\textbf{Student.} Twist two identical crystals and every registry occurs at their interface, however small the angle. Why should the loss of bond energy vanish with the angle?

\textbf{Lecturer.} Because they deform. Take two isotropic, linearly elastic half-spaces of shear modulus $\mu$, joined at $z=0$ and twisted by $\theta\ll1$, in radians. Let their relative slip $(\delta_x,\delta_y)$ cost, per unit area, one cosine per direction:
\begin{equation}
V=\frac{\mu b^2}{4\pi^2d}\,(2-\cos\phi_x-\cos\phi_y),\qquad \phi_j=\frac{2\pi\delta_j}{b}.
\end{equation}
Here $b$ is the period of a square lattice and $\mu/d$ the interface stiffness. Rigid crystals have slip $(-\theta y,\theta x)$ and lose the average $g_0=\mu b^2/(2\pi^2d)$, independent of angle, as you expected.

\textbf{Student.} But relaxation is a two-dimensional problem.

\textbf{Lecturer.} It separates. Each slip component changes by $b$ over $D=b/\theta$, giving two crossed arrays of screw dislocations. The rigid rotation stores no strain energy. Add to $\delta_y$ a periodic function of $x$, and to $\delta_x$ the corresponding function of $y$. Their cross terms average to zero, so the two equal energies add.

A slip harmonic $a\sin kx$ displaces the upper and lower crystals by $u_y=\pm(a/2)e^{-k|z|}\sin kx$, which solves Laplace's equation. It produces the interface shear stress $-(\mu ka/2)\sin kx$ and stores $\mu ka^2/8$ per unit area.

\textbf{Student.} The cosine couples infinitely many harmonics.

\textbf{Lecturer.} One parameter, $0<q<1$, fixes them all. With $\xi=2\pi x/D$, try
\begin{equation}
\phi_y=\pi+\xi+2\sum_{n=1}^\infty\frac{q^n}{n}\sin n\xi,
\qquad e^{i\phi_y}=\frac{q-e^{i\xi}}{1-qe^{i\xi}}.
\end{equation}
The summed elastic stress must equal $\partial V/\partial\delta_y$:
\begin{equation}
-\frac{\mu b}{D}\,\frac{q\sin\xi}{1-2q\cos\xi+q^2}
=-\frac{\mu b}{2\pi d}\,\frac{(1-q^2)\sin\xi}{1-2q\cos\xi+q^2}.
\end{equation}
This holds at every $\xi$ if
\begin{equation}
1-q^2=2\beta q,\qquad \beta=\frac{\pi d\theta}{b},
\end{equation}
that is, $q=e^{-\eta}$ with $\sinh\eta=\beta$.

\textbf{Student.} I see no logarithm yet.

\textbf{Lecturer.} Harmonic $n$ stores $\mu b^2q^{2n}/(4\pi Dn)$, and $\sum_n q^{2n}/n=-\ln(1-q^2)$. The average of $\cos\phi_y$ is $q$. Both arrays together therefore cost, per unit area,
\begin{equation}
g=\frac{\mu b\theta}{2\pi}\left[\frac{1-q}{\beta}-\ln(1-q^2)\right].
\end{equation}
Substituting $q$ gives
\begin{equation}
g=\frac{\mu b\theta}{2\pi}\left[A-\ln\theta+\eta-\tanh\frac{\eta}{2}\right],
\qquad A=1+\ln\frac{b}{2\pi d}.
\end{equation}
Since $\eta-\tanh(\eta/2)=\beta/2+O(\beta^3)$, for $\beta\ll1$ we recover the general Read--Shockley form for crossed screw arrays,
\begin{equation}
g\simeq\frac{\mu b\theta}{2\pi}(A-\ln\theta),
\end{equation}
which vanishes with $\theta$.

\textbf{Student.} So $A$ just hides the core?

\textbf{Lecturer.} Here it is calculated. Its first term is the core's misfit energy, which tends to $\mu b^2/(4\pi)$ per unit dislocation length; its second cuts the logarithm off at the scale $d$. The prefactor is independent of $d$. With the perfect crystal as energy zero, reversible separation into two unstrained crystals of surface energy $\gamma_s$ takes the work per unit area
\begin{equation}
W=2\gamma_s-g.
\end{equation}

\textbf{Student.} Does 0.2$^\circ$ matter, say for InP wafers?

\textbf{Lecturer.} Take a model semiconductor with assumed values $\mu=$ 30 GPa, $b=$ 0.4 nm, $d=$ 0.3 nm and $\gamma_s=$ 1 J/m$^2$; the results are the model's, not those of InP. Then $D=$ 115 nm, $\beta=$ 0.00822 and $A=$ −0.550. The closed form gives $g=$ 34.08 mJ/m$^2$, the Read--Shockley form 34.05 mJ/m$^2$. Hence $W=$ 1.966 J/m$^2$. The twist removes 1.7\% of the ideal bond energy, where your rigid crystals would lose 41\%.

Compare the closed form for $g$ with the Read--Shockley form and with your rigid value $g_0=$ 0.81 J/m$^2$, plotted against the twist angle for the same $\mu$, $b$ and $d$. The rigid crystals pay the same at every angle, while the relaxed energy stays below $g_0$ and vanishes with $\theta$. At our 0.2$^\circ$ the two relaxed curves are indistinguishable; only at several degrees, where $\beta$ is no longer small, does the Read--Shockley form fall visibly below the closed form.

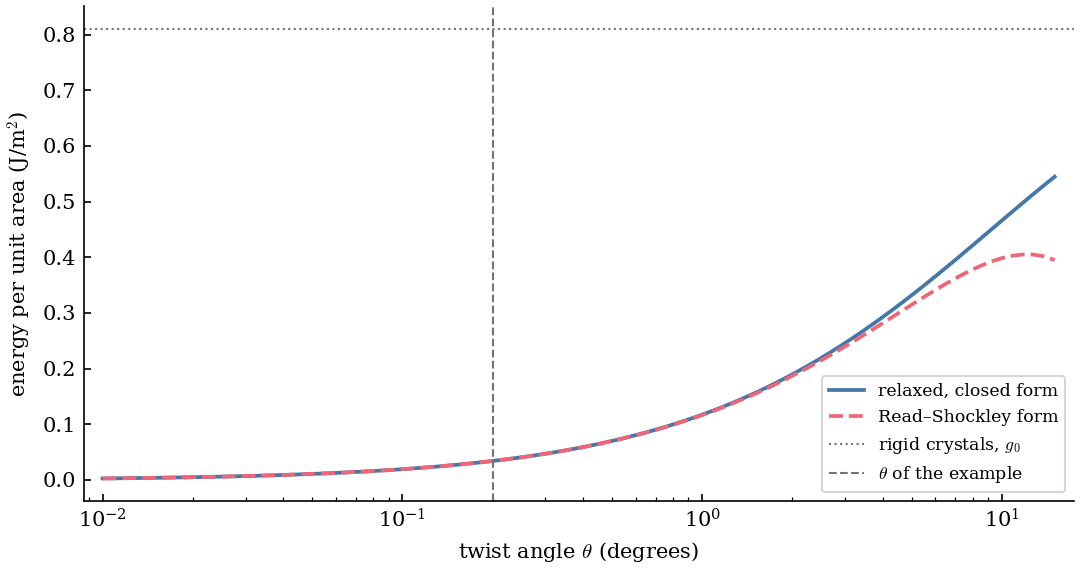

